# Oxygen and its metal shell: Wagner's model for a binary melt

**Student:** I want the activity coefficient of a dilute nonmetal X in a melt of metals A and B. Why not interpolate between the two pure metals?

**Lecturer:** An interpolation needs a reason for its shape, so let us count states instead. These are the premises.

1. The melt is described by $N_M$ metal positions and $N_s=n_sN_M$ sites for X. Each site has $z$ metal neighbours, its shell. The numbers $n_s$ and $z$ are the same at all compositions.
2. Without X, every arrangement of A and B on the metal positions has the same Gibbs energy.
3. X is so dilute that no two X atoms share a shell or interact.
4. The molar Gibbs energy $g_j$ of X in a site depends only on the number $j$ of B atoms in the shell.
5. The first B atom in the shell changes $g$ by $b$, and each further one costs $h$ more than the one before:

$$g_{j+1}-g_j=b+jh .$$

Temperature $T$ and pressure are fixed. The metal fractions satisfy $x_A+x_B=1$, and $x_X=N_X/N_M$ in the dilute limit. The activity is $a_X=\exp[(\mu_X-\mu^\circ)/RT]$, with one standard value $\mu^\circ$ for all melts, and $\gamma_X=a_X/x_X$ is taken at $x_X\to0$.

## Counting the shells

**Student:** If X prefers B, its neighbours are not random. How can you start from random mixing?

**Lecturer:** Random mixing describes the shells of empty sites. By premise 2, each of the $z$ neighbours is B with probability $x_B$, and for $N_M\to\infty$ the neighbours are independent. Hence

$$p_j=\binom{z}{j}x_A^{\,z-j}x_B^{\,j}.$$

The preference enters through the Boltzmann factor. One X atom, summed over all sites and averaged over all metal arrangements, contributes $N_sQ$, where

$$Q=\sum_{j=0}^{z}p_j\,e^{-g_j/RT}.$$

The share of X atoms that have $j$ B neighbours is therefore

$$P_j=\frac{p_j\,e^{-g_j/RT}}{Q},$$

which differs from $p_j$ whenever the $g_j$ of the shells present differ.

**Student:** And for many X atoms?

**Lecturer:** By premise 3 their factors multiply. The atoms are identical, so we divide by $N_X!$. With $\Omega$ the number of metal arrangements, the partition function to leading order in dilution is

$$Y(N_X)=\Omega\,\frac{(N_sQ)^{N_X}}{N_X!}.$$

Adding one atom multiplies it by $N_sQ/(N_X+1)$. For large $N_X$ the 1 drops out, and the chemical potential per mole is

$$\mu_X=-RT\ln\frac{Y(N_X+1)}{Y(N_X)}=RT\ln\frac{N_X}{N_sQ}=RT\ln\frac{x_X}{n_sQ}.$$

Inserting this in the definition of activity gives $a_X=x_Xe^{-\mu^\circ/RT}/(n_sQ)$, so

$$\frac1{\gamma_X}=n_s\,e^{\mu^\circ/RT}\sum_{j=0}^{z}p_j\,e^{-g_j/RT}. \tag{1}$$

**Student:** Why does the reciprocal of $\gamma_X$ appear as the sum, and not $\gamma_X$ itself?

**Lecturer:** At a given activity, $1/\gamma_X$ is proportional to the amount dissolved, $x_X=a_X/\gamma_X$. The amounts held in the different kinds of shell add up.

## Removing the unknown constants

**Student:** Equation (1) contains $n_s$ and $\mu^\circ$. Do I have to know them?

**Lecturer:** No, the pure metals absorb them. In pure A only $j=0$ occurs, and in pure B only $j=z$:

$$\frac1{\gamma_{X(A)}}=n_se^{(\mu^\circ-g_0)/RT},\qquad
\frac1{\gamma_{X(B)}}=n_se^{(\mu^\circ-g_z)/RT}. \tag{2}$$

Now we need $g_j$ between these ends. Summing the steps of premise 5 gives

$$g_j=g_0+\sum_{k=0}^{j-1}(b+kh)=g_0+jb+\frac{j(j-1)}2h. \tag{3}$$

Setting $j=z$ and solving for $b$,

$$b=\frac{g_z-g_0}{z}-\frac{z-1}{2}h. \tag{4}$$

Put this back into (3). The terms in $h$ combine to $\tfrac12jh[(j-1)-(z-1)]=-\tfrac12j(z-j)h$, so

$$g_j=\frac{z-j}{z}g_0+\frac jz g_z-\frac{j(z-j)}2h. \tag{5}$$

**Student:** A positive $h$ was a cost a moment ago. Now it lowers $g_j$. Which is it?

**Lecturer:** Both, because different quantities are held fixed. In (3), $b$ is fixed, and a larger $h$ raises the later steps. In (5), the end values $g_0$ and $g_z$ are fixed. If the later steps are to be less favourable and the total is unchanged, the early steps must be more favourable. The mixed shells then lie below the straight line between the ends.

**Student:** And the prefactor $n_se^{\mu^\circ/RT}$?

**Lecturer:** Split it into its powers $(z-j)/z$ and $j/z$, which add up to 1. With (2) and (5),

$$n_se^{(\mu^\circ-g_j)/RT}
=\left[\gamma_{X(A)}^{-1/z}\right]^{z-j}
\left[\gamma_{X(B)}^{-1/z}\right]^{j}
\exp\!\left[\frac{j(z-j)h}{2RT}\right].$$

Multiplying by $p_j$ and summing gives the result:

$$\boxed{\frac1{\gamma_X}=\sum_{j=0}^{z}\binom zj
\left[x_A\gamma_{X(A)}^{-1/z}\right]^{z-j}
\left[x_B\gamma_{X(B)}^{-1/z}\right]^{j}
\exp\!\left[\frac{j(z-j)h}{2RT}\right]} \tag{6}$$

## The case without curvature

**Student:** Suppose every B atom brings the same change. Do I get a straight line for $\ln\gamma_X$?

**Lecturer:** Equal steps mean $h=0$. The exponential in (6) is then 1, and the binomial theorem gives

$$\gamma_X^{-1/z}=x_A\gamma_{X(A)}^{-1/z}+x_B\gamma_{X(B)}^{-1/z}. \tag{7}$$

The quantity linear in $x_B$ is $\gamma_X^{-1/z}$. Its logarithm is $-(1/z)\ln\gamma_X$, so $\ln\gamma_X$ is curved unless the two pure-metal values are equal.

## The associate limit

**Student:** At low $x_B$, could I treat X as either free or bound to one B atom?

**Lecturer:** Let us see what that requires. Measure each shell against the pure-A shell:

$$w_j=e^{-(g_j-g_0)/RT}=w_1^{\,j}\,e^{-j(j-1)h/2RT},\qquad w_1=e^{-b/RT}, \tag{8}$$

which follows from (3). Dividing (1) by its pure-A value gives

$$\frac{\gamma_{X(A)}}{\gamma_X}=\sum_{j=0}^{z}\binom zj(1-x_B)^{z-j}x_B^{\,j}\,w_j. \tag{9}$$

To first order in $x_B$, the term $j=0$ gives $1-zx_B$ and the term $j=1$ gives $zw_1x_B$. Therefore

$$\frac{\gamma_X}{\gamma_{X(A)}}\simeq\frac1{1+Kx_B},\qquad K=z(w_1-1). \tag{10}$$

**Student:** Why the $-1$? One B atom on any of $z$ positions suggests $K=zw_1$.

**Lecturer:** Each B atom placed in a shell also removes an A atom, so the number of pure-A shells falls. If B acted exactly like A, then $w_1=1$, and $K$ must vanish.

**Student:** But (10) is a first-order statement. May I use it when $Kx_B$ is about 1?

**Lecturer:** That takes a stronger condition. Let $s=zw_1x_B$ and insert (8) into (9):

$$\frac{\gamma_{X(A)}}{\gamma_X}=\sum_{j=0}^{z}\binom zj(1-x_B)^{z-j}\left(\frac sz\right)^{j}e^{-j(j-1)h/2RT}.$$

Let $x_B\to0$ at fixed $s$, which means that $w_1$ grows as $1/x_B$. The powers of $1-x_B$ tend to 1. Then let $h/RT\to\infty$. All terms with $j\ge2$ vanish, and $1+s$ remains. Since $Kx_B=s-zx_B$ tends to $s$, this is (10) with $Kx_B$ of any finite size. So the single-neighbour associate needs a strongly favourable first B atom and a large penalty $h$ for the second.

## Oxygen in a copper melt with a little aluminium

**Student:** Show me numbers. Take oxygen as X, copper as A and aluminium as B.

**Lecturer:** We treat a model melt at 1500 K with $x_{\mathrm{Al}}=0.001$. The parameters are assumed: $z=4$, $g_0-g_4=160$ kJ/mol and $h=20$ kJ/mol. The results belong to this model.

Equation (4) gives $b=-70.0$ kJ/mol. With $h/RT=1.60$, equations (8) and (10) give $w_1=274$ and $K=1090$. The terms of (9), and the shares $P_j$ obtained by dividing each term by their sum, are:

| Al neighbours $j$ | term in (9) | share $P_j$ |
|---|---|---|
| 0 | 0.996 | 0.457 |
| 1 | 1.09 | 0.501 |
| 2 | 0.0904 | 0.0415 |
| 3 | 6.68 × 10⁻⁴ | 3.07 × 10⁻⁴ |
| 4 | 3.73 × 10⁻⁷ | 1.71 × 10⁻⁷ |

The terms add up to 2.18, so

$$\frac{\gamma_{\mathrm O}}{\gamma_{\mathrm{O(Cu)}}}=0.459.$$

**Student:** With so little aluminium, does an oxygen atom really find any?

**Lecturer:** In this model, more oxygen atoms have one aluminium neighbour than have none. An empty site has on average $zx_{\mathrm{Al}}=0.00400$ aluminium neighbours, while an oxygen atom has $\sum_j jP_j=0.585$.

**Student:** Then is the associate formula good enough here?

**Lecturer:** Equation (10) gives 0.478 for the same ratio. This is higher than the full sum by 4.2 percent, because the formula leaves out the oxygen atoms with two or more aluminium neighbours.

How far can the associate formula be trusted as more aluminium is added? The plot compares $\gamma_{\mathrm O}/\gamma_{\mathrm{O(Cu)}}$ from (10) with the full sum (9), at 1500 K with $z=4$, $g_0-g_4=160$ kJ/mol and $h=20$ kJ/mol held fixed. The curves nearly coincide at the lowest aluminium fractions, then separate, with the full sum falling ever further below the formula.

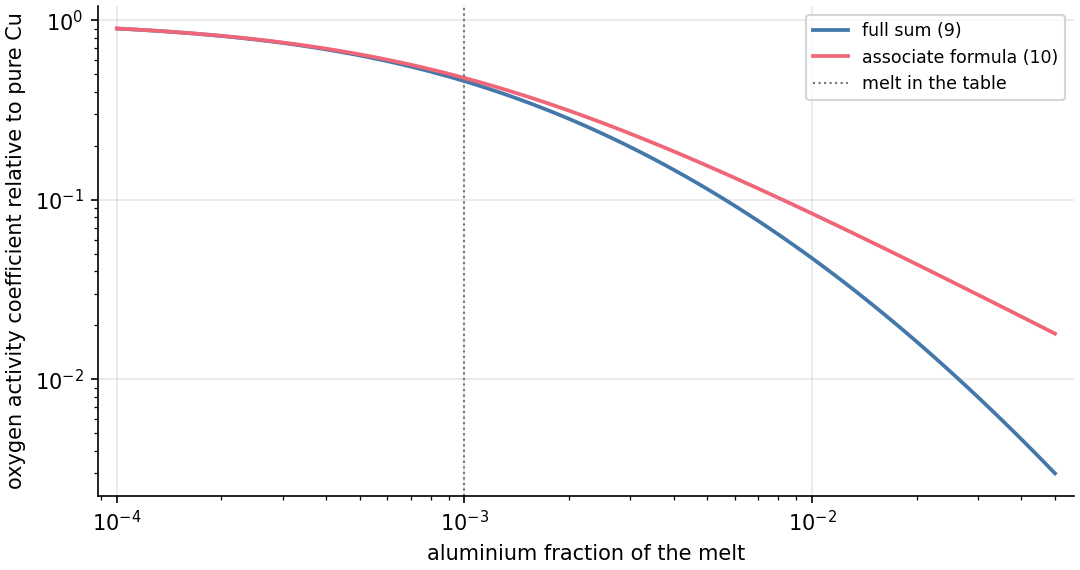

**Student:** And if I keep the pure-metal values but set $h=0$?

**Lecturer:** Equation (7) then gives 0.911. At fixed pure-metal values, a positive $h$ increases every mixed-shell term in (6), and here that brings the ratio down from 0.911 to 0.459.